Hexagonal fields: effective axial symmetry and the role of B₆₆

PROBLEM

A model of Pr³⁺ in LaCl₃ is defined as follows. The ion has two 4f electrons, coupled to L = 5, S = 1 and J = 4, the multiplet ³H₄ of LS coupling. Its site has the symmetry C₃ₕ, with z along the threefold axis. Each electron has the same real, spin-independent potential energy V with the symmetry of the site, and all orbitals of a shell share one radial function. V is treated in first order within the nine states |M⟩ of the multiplet, and its spherical part is dropped. Energies are divided by hc and given in cm⁻¹.

Angular momenta are in units of ħ, with Condon–Shortley phases. For an angular momentum J, with X = J(J + 1) and J± = Jx ± iJy, the Stevens operators are

O₂₀ = 3Jz² − X
O₄₀ = 35Jz⁴ − (30X − 25)Jz² + 3X² − 6X
O₆₀ = 231Jz⁶ − (315X − 735)Jz⁴ + (105X² − 525X + 294)Jz² − 5X³ + 40X² − 60X
O₆₆ = (J₊⁶ + J₋⁶)/2
Q₆₆ = (J₊⁶ − J₋⁶)/(2i).

The same definitions hold for an orbital angular momentum l or L, with projection m. The coefficient of a Stevens operator belongs to the manifold in which the operator acts. It is written with a small b for one f electron and with a capital B otherwise. In a given pair of axes x, y the field on one f electron (l = 3) is

H₁ = b₂₀O₂₀ + b₄₀O₄₀ + b₆₀O₆₀ + uO₆₆ + wQ₆₆,   (1)

with the assumed parameters

b₂₀ = −2.0 cm⁻¹, b₄₀ = −0.16 cm⁻¹, b₆₀ = 0.04 cm⁻¹,
u = 0.32 cm⁻¹, w = 0.24 cm⁻¹.

Every number derived from these round values is a result for the model, not for the real crystal.

(a) Show that (1) is the most general field that C₃ₕ allows within an f shell, and remove its last term by a rotation about z. Show that the resulting form also holds for D₆ₕ, D₆, C₆ᵥ and D₃ₕ.

(b) Find how such a field splits a d shell, and find the levels of one f electron.

(c) Find the coefficients B, the levels and the states of ³H₄.

(d) Find the first-order splitting of the lowest level in a flux density B∥ = 1 T along z, taking the spin g factor as 2, and compare it with the value for B₆₆ = 0. Give the magnetic-dipole selection rules from this level.

SOLUTION

1. Beside “a threefold axis with a horizontal mirror plane gives a sixfold field within a shell”

Expand V in spherical harmonics Y(k,q) of rank k. Each has the parity (−1)ᵏ and depends on the azimuth φ through exp(iqφ). The group C₃ₕ consists of the six powers of S₃, a rotation by 2π/3 followed by reflection in the xy plane. That reflection is a rotation by π followed by inversion, so S₃ is also a rotation by −π/3 followed by inversion. It multiplies Y(k,q) by (−1)ᵏ exp(iqπ/3), and a term can occur in V if

(−1)ᵏ exp(iqπ/3) = 1.   (2)

For even k this gives q = 0, ±6, …, and for odd k it gives q = ±3, ±9, …. The even-rank part of V therefore has a sixfold axis although the site has a threefold one.

A matrix element between orbitals m′ and m of one shell contains the angular integral of Y(l,m′)* Y(k,q) Y(l,m). It vanishes unless k is even (parity), k ≤ 2l (triangle rule) and m′ = m + q. The odd ranks thus drop out within the shell. For l = 3 the remaining terms are (k,q) = (2,0), (4,0), (6,0) and (6,±6). Since V is real, the coefficients of q = 6 and q = −6 are complex conjugates, which leaves five real numbers.

By the Wigner–Eckart theorem, the matrix of each harmonic within the shell is proportional to that of the Stevens operator of the same k and q. With θ the polar angle, sin⁶θ cos 6φ corresponds to O₆₆ and sin⁶θ sin 6φ to Q₆₆. This establishes (1).

2. Beside “B₆₆ may be taken real”

Write u + iw = b₆₆ exp(6iφ₀), with b₆₆ > 0. The last two terms of (1) become

uO₆₆ + wQ₆₆ = (b₆₆/2)[exp(−6iφ₀) J₊⁶ + exp(6iφ₀) J₋⁶].

In axes x′, y′ turned about z by φ₀, from x towards y, the raising operator is J₊′ = exp(−iφ₀) J₊, and Jz is unchanged. The expression is therefore b₆₆O₆₆ in the new axes, with

b₆₆ = √(u² + w²) = 0.400 cm⁻¹,
φ₀ = (1/6) arctan(w/u) = 6.14°.

One angle suffices because the f shell sees a single complex non-axial coefficient, and so a single phase. The new axes are used from here on, without primes. In any manifold of fixed angular momentum built from f electrons, the field then has the form

H = B₂₀O₂₀ + B₄₀O₄₀ + B₆₀O₆₀ + B₆₆O₆₆.   (3)

A further turn by π/6 multiplies J₊⁶ by −1 and reverses B₆₆. The energies cannot depend on the choice of axes, so they leave the sign of B₆₆ open. The sign has meaning once the direction of x is stated.

3. Beside “four groups share one field”

D₃ₕ contains S₃, so (2) applies to it. D₆ₕ, D₆ and C₆ᵥ contain the rotation by π/3, which requires q to be a multiple of 6. In all four groups the even-rank terms up to k = 6 are therefore among the five found above.

Put x along a horizontal twofold axis in D₆ₕ, D₆ or D₃ₕ, and in a vertical mirror plane in C₆ᵥ. The corresponding operation sends φ to −φ and keeps sin θ. It reverses sin⁶θ sin 6φ, so the coefficient of Q₆₆ is zero.

What remains is three even Legendre polynomials in cos θ and the function sin⁶θ cos 6φ. Each is unchanged by the rotation by π/3, by φ → −φ and by inversion, which together generate D₆ₕ. The four groups are subgroups of D₆ₕ, so none of them removes a further term, and (3) holds for all four. In these groups a symmetry element fixes the x axis that gives (3). In C₃ₕ the ratio w/u fixes it. This completes (a).

4. Beside “projections differing by 6 mix”

The first three operators in (3) are polynomials in Jz². They are diagonal and give |M⟩ and |−M⟩ the same energy,

ε(M) = B₂₀O₂₀(M) + B₄₀O₄₀(M) + B₆₀O₆₀(M),   (4)

where O(M) is the polynomial with Jz replaced by M. All off-diagonal elements of H come from O₆₆, which changes M by ±6. Hence different projections mix only through B₆₆.

To find these elements, apply J₊|M⟩ = √[(J − M)(J + M + 1)] |M + 1⟩ six times. The factors J − M multiply to (J − M)!/(J − M − 6)!, and the factors J + M + 1 multiply to (J + M + 6)!/(J + M)!. With the 1/2 in the definition of O₆₆, for −J ≤ M ≤ J − 6,

⟨M + 6|O₆₆|M⟩ = (1/2) √{(J − M)! (J + M + 6)! / [(J − M − 6)! (J + M)!]}.   (5)

H conserves M modulo 6. For integer J, call this residue μ and give it the values 0, ±1, ±2, 3. The matrix of H falls into blocks of fixed μ.

The exchange of every |M⟩ with |−M⟩ leaves the matrix unchanged, because (4) is even in M and (5) has the same value for M and −M − 6. The blocks μ and −μ therefore have equal energies, and the levels with μ = ±1 or ±2 are doublets. The blocks μ = 0 and μ = 3 are mapped onto themselves, so the exchange forces no degeneracy in them.

5. Beside “a d shell sees an axial field”

For l = 2 the triangle rule limits k to 4, and (2) then leaves q = 0 among the even ranks. The operators agree with this: l₊⁶ is zero on five states, and the polynomial O₆₀ with X = 6 vanishes at m = 0, ±1, ±2. With the d shell's own coefficients, (4) gives

ε(0) = −6B₂₀ + 72B₄₀   (orbital z²)
ε(±1) = −3B₂₀ − 48B₄₀   (orbitals xz, yz)
ε(±2) = 6B₂₀ + 12B₄₀   (orbitals x² − y², xy).

Within the shell H commutes with lz, and hence with a rotation about z through any angle. This is the effective axial symmetry: the d shell splits into m = 0, ±1 and ±2 as it would in a cylindrical field.

For several d electrons the field is a sum of such one-electron operators and commutes with the total Lz. An F term of a dⁿ configuration thus has B₆₆ = 0 in first order, although it has L = 3 and contains projections 6 apart.

6. Beside “the pair m = ±3 splits by 720 B₆₆”

For L = 3 the one pair of projections 6 apart is m = −3 and m = 3. Equation (5) gives

⟨3|O₆₆|−3⟩ = (1/2) √(6! · 6!) = 360.

The block has equal diagonal elements ε(3) and off-diagonal elements 360B₆₆. Its states and energies are

(|3⟩ ± |−3⟩)/√2,   E± = ε(3) ± 360B₆₆,

so that

E₊ − E₋ = 720B₆₆.   (6)

The factor 1/2 in O₆₆ cancels against the factor 2 between a shift and a splitting, leaving 6! = 720.

For one f electron, Y(3,3) is proportional to −sin³θ exp(3iφ) and Y(3,−3) to +sin³θ exp(−3iφ). The sum is then the orbital sin³θ sin 3φ, and the difference is sin³θ cos 3φ. Their densities contain the factors (1 − cos 6φ)/2 and (1 + cos 6φ)/2, on which a potential proportional to cos 6φ acts with opposite signs.

With X = 12 the diagonal values are

|m|          0     1     2     3
O₂₀        −12    −9     0    15
O₄₀/60       6     1    −7     3
O₆₀/180    −20    15    −6     1

Inserting the coefficients b in (4) gives

ε(0) = -177.6 cm⁻¹, ε(±1) = 116.4 cm⁻¹,
ε(±2) = 24.0 cm⁻¹, ε(±3) = -51.6 cm⁻¹.

The first three are levels as they stand. The last splits into E₊ = 92.4 cm⁻¹ and E₋ = -195.6 cm⁻¹, separated by 720b₆₆ = 288.0 cm⁻¹. This completes (b).

7. Beside “the coefficients depend on the manifold”

In ³H₄ the field is the sum of H₁ over both electrons. By the Wigner–Eckart theorem, the summed operator of rank k is a multiple rₖ of the Stevens operator built from the total J. The factor is the same for O₆₀ and O₆₆, because they are components of one tensor: six successive commutators with J₋ turn J₊⁶ into a multiple of O₆₀ that is set by the commutation rules and does not depend on J. Thus

B₂₀ = r₂b₂₀, B₄₀ = r₄b₄₀, B₆₀ = r₆b₆₀, B₆₆ = r₆b₆₆,   (7)

and one diagonal element per rank determines rₖ. Take the state M = 4.

A spin triplet has an antisymmetric orbital part. Let [m, m′] be the normalised antisymmetric product of two f orbitals. The pair [3, 2] has the largest total projection, 5, and so belongs to L = 5. Lowering it twice gives the orbital states of projection 5, 4 and 3:

[3, 2],   [3, 1],   √(2/3) [3, 0] + √(1/3) [2, 1].

The state J = 4, M = 4 combines these with spin projections −1, 0 and 1, with amplitudes a₁, a₂ and a₃. It is annihilated by J₊ = L₊ + S₊, which requires

√2 a₁ + √10 a₂ = 0,   √2 a₂ + √18 a₃ = 0.

The squared amplitudes are therefore 45/55, 9/55 and 1/55. Adding up the weight of each orbital gives the occupations

n(3) = 164/165, n(2) = 136/165, n(1) = 28/165, n(0) = 2/165,

whose sum is 2. The operators with q = 0 are diagonal in m and do not act on spin, so the expectation value of each is Σ n(m) O(m), with O(m) from the table in comment 6. This must equal rₖ times the entry for M = 4 in the table for J = 4, where X = 20:

|M|          0     1     2     3     4
O₂₀        −20   −17    −8     7    28
O₄₀/60      18     9   −11   −21    14
O₆₀/1260   −20     1    22   −17     4

The ratios are

r₂ = (164·15 − 28·9 − 2·12)/(165·28) = 26/55,
r₄ = (164·3 − 136·7 + 28 + 2·6)/(165·14) = −2/11,
r₆ = 180(164 − 136·6 + 28·15 − 2·20)/(165·1260·4) = −68/1155.

Equation (7) now gives

B₂₀ = −0.9455 cm⁻¹, B₄₀ = 0.02909 cm⁻¹,
B₆₀ = −0.002355 cm⁻¹, B₆₆ = −0.02355 cm⁻¹.

Since r₆ is negative, B₆₆ is negative in the axes that make b₆₆ positive.

8. Beside “nine states, no block larger than two by two”

The diagonal energies follow from (4) and the table for J = 4. For example,

ε(3) = 7B₂₀ − 21·60B₄₀ − 17·1260B₆₀
= (-6.62 cm⁻¹) + (-36.65 cm⁻¹) + (50.44 cm⁻¹) = 7.17 cm⁻¹.

The others are

ε(0) = 109.67 cm⁻¹, ε(1) = 28.81 cm⁻¹,
ε(2) = -76.92 cm⁻¹, ε(4) = -13.91 cm⁻¹.

For B₆₆ = 0 these would be the five levels, with M = ±2 lowest. The states M = 0 and M = ±1 have no partner 6 away within J = 4, so they keep their axial energies for any B₆₆.

The block μ = 3 contains |3⟩ and |−3⟩. Equation (5) gives the element 7!/2 = 2520, so

E(3±) = ε(3) ± 2520B₆₆ for the states (|3⟩ ± |−3⟩)/√2.

The two singlets are separated by

Δ = 5040|B₆₆| = 118.7 cm⁻¹.   (8)

The factor 720 in (6) thus belongs to angular momentum 3. For J = 4 it is seven times larger, and with r₆ the splitting is 7|r₆| = 68/165 of that of one f electron.

The block μ = −2 contains |4⟩ and |−2⟩, and its partner μ = 2 contains |−4⟩ and |2⟩. By (5) the off-diagonal element in each is

K = (1/2) √(6! · 8!/2!) B₆₆ = 720√7 B₆₆ = -44.86 cm⁻¹.

Define the mean and the half difference of the diagonal elements,

A = [ε(4) + ε(2)]/2 = -45.41 cm⁻¹,
δ = [ε(4) − ε(2)]/2 = 31.51 cm⁻¹.

The secular equation is (E − A)² = δ² + K², so

E = A ± ρ,   ρ = √(δ² + K²) = 54.82 cm⁻¹.   (9)

Define a mixing angle η by cos 2η = δ/ρ and sin 2η = −K/ρ. Substitution in the block shows that the states are

lower doublet: sin η |±4⟩ + cos η |∓2⟩,
upper doublet: cos η |±4⟩ − sin η |∓2⟩.

Here η = 27.5°, and the lower doublet has the weight sin²η = 0.213 in M = ±4.

The six levels, in ascending order, answer (c):

Level | μ | Degeneracy | Energy (cm⁻¹) | Above the lowest (cm⁻¹)
A − ρ | ±2 | 2 | -100.2 | 0
E(3+) | 3 | 1 | -52.2 | 48.1
A + ρ | ±2 | 2 | 9.4 | 109.6
ε(1) | ±1 | 2 | 28.8 | 129.0
E(3−) | 3 | 1 | 66.5 | 166.7
ε(0) | 0 | 1 | 109.7 | 209.9

Each operator in (3) has zero trace, so the energies weighted by their degeneracies sum to zero.

9. Beside “one parameter does two jobs”

The same B₆₆ splits the pair M = ±3 and pushes the two doublets with μ = ±2 apart. From (8) and the value of K, 4K² = (4/7)Δ². By (9) the separation D = 2ρ of these doublets obeys

D² = [ε(4) − ε(2)]² + (4/7)Δ²,   hence D ≥ 2Δ/√7.

Within an isolated J = 4 multiplet this bound holds whatever the three axial coefficients are. In the model D = 109.6 cm⁻¹, and the bound is 89.7 cm⁻¹.

The singlet splitting is linear in |B₆₆| because the coupled states start out degenerate. The lower doublet is pushed down by ρ − δ = K²/(ρ + δ) = 23.3 cm⁻¹, a shift that starts quadratically in B₆₆ because δ is positive.

The doublet separation D leaves its axial value 2δ = 63.0 cm⁻¹ with zero slope and approaches the bound 2Δ/√7 from above, while the singlet splitting Δ rises from zero in a straight line. The figure shows all three against |B₆₆|, with B₂₀, B₄₀ and B₆₀ held at their model values. The vertical line marks the model's |B₆₆| = 0.02355 cm⁻¹, where |K| is comparable to δ and D lies between its quadratic and linear regimes.

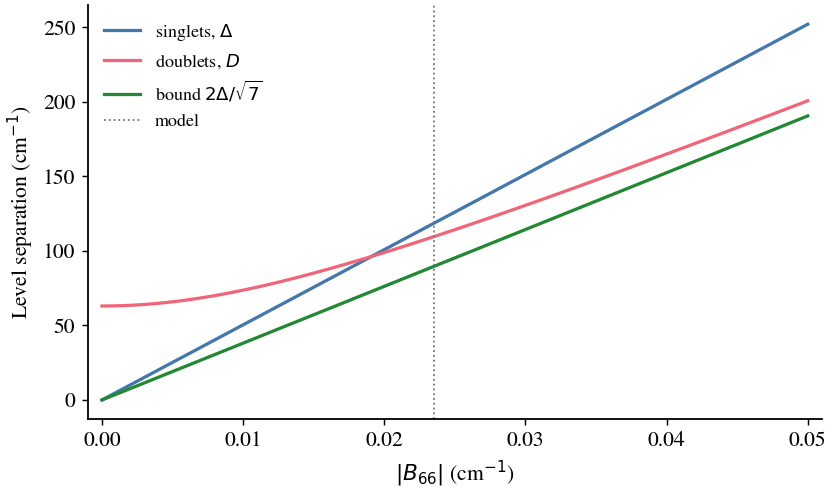

10. Beside “the mixing shows in the magnetic moment”

Within the multiplet the magnetic moment is −gμB times the vector J, where μB is the Bohr magneton and the Landé factor is

g = 1 + [J(J + 1) + S(S + 1) − L(L + 1)]/[2J(J + 1)] = 4/5.

A flux density along z adds gμB B∥ Jz/(hc) to H. This term conserves μ, so it does not connect the two members of the lowest doublet. Their expectation values of Jz are

±(4 sin²η − 2 cos²η) = ±(1 − 3 cos 2η).

To first order in B∥ the doublet splits by g∥μB B∥/(hc), with

g∥ = 2g |1 − 3 cos 2η| = 1.16.

With μB/(hc) = 0.4669 cm⁻¹ T⁻¹ and B∥ = 1 T, the splitting is 0.541 cm⁻¹. For B₆₆ = 0 the angle η is zero, g∥ = 4g = 16/5, and the splitting is 1.49 cm⁻¹. The mixing reduces it because the admixed projection ±4 has the opposite sign to the main projection ∓2.

The components Jx and Jy change μ by ±1 modulo 6. The members of the lowest doublet have μ = 2 and μ = −2, which do not differ by ±1 modulo 6. A transverse flux density therefore gives no first-order splitting.

The same rules govern magnetic-dipole transitions. From the lowest doublet, an oscillating magnetic field perpendicular to z can reach the doublet μ = ±1 and the two singlets μ = 3. A field along z reaches the upper doublet μ = ±2, through the element

⟨upper|Jz|lower⟩ = ±(4 + 2) sin η cos η = ±3 sin 2η,

of magnitude 3|K|/ρ = 2.46. This element vanishes for B₆₆ = 0, so the transition between the two doublets with μ = ±2 owes its magnetic-dipole strength to the sixfold term. The singlet μ = 0 differs from the lowest doublet by two units of μ, and the magnetic-dipole transition to it is forbidden in every polarisation.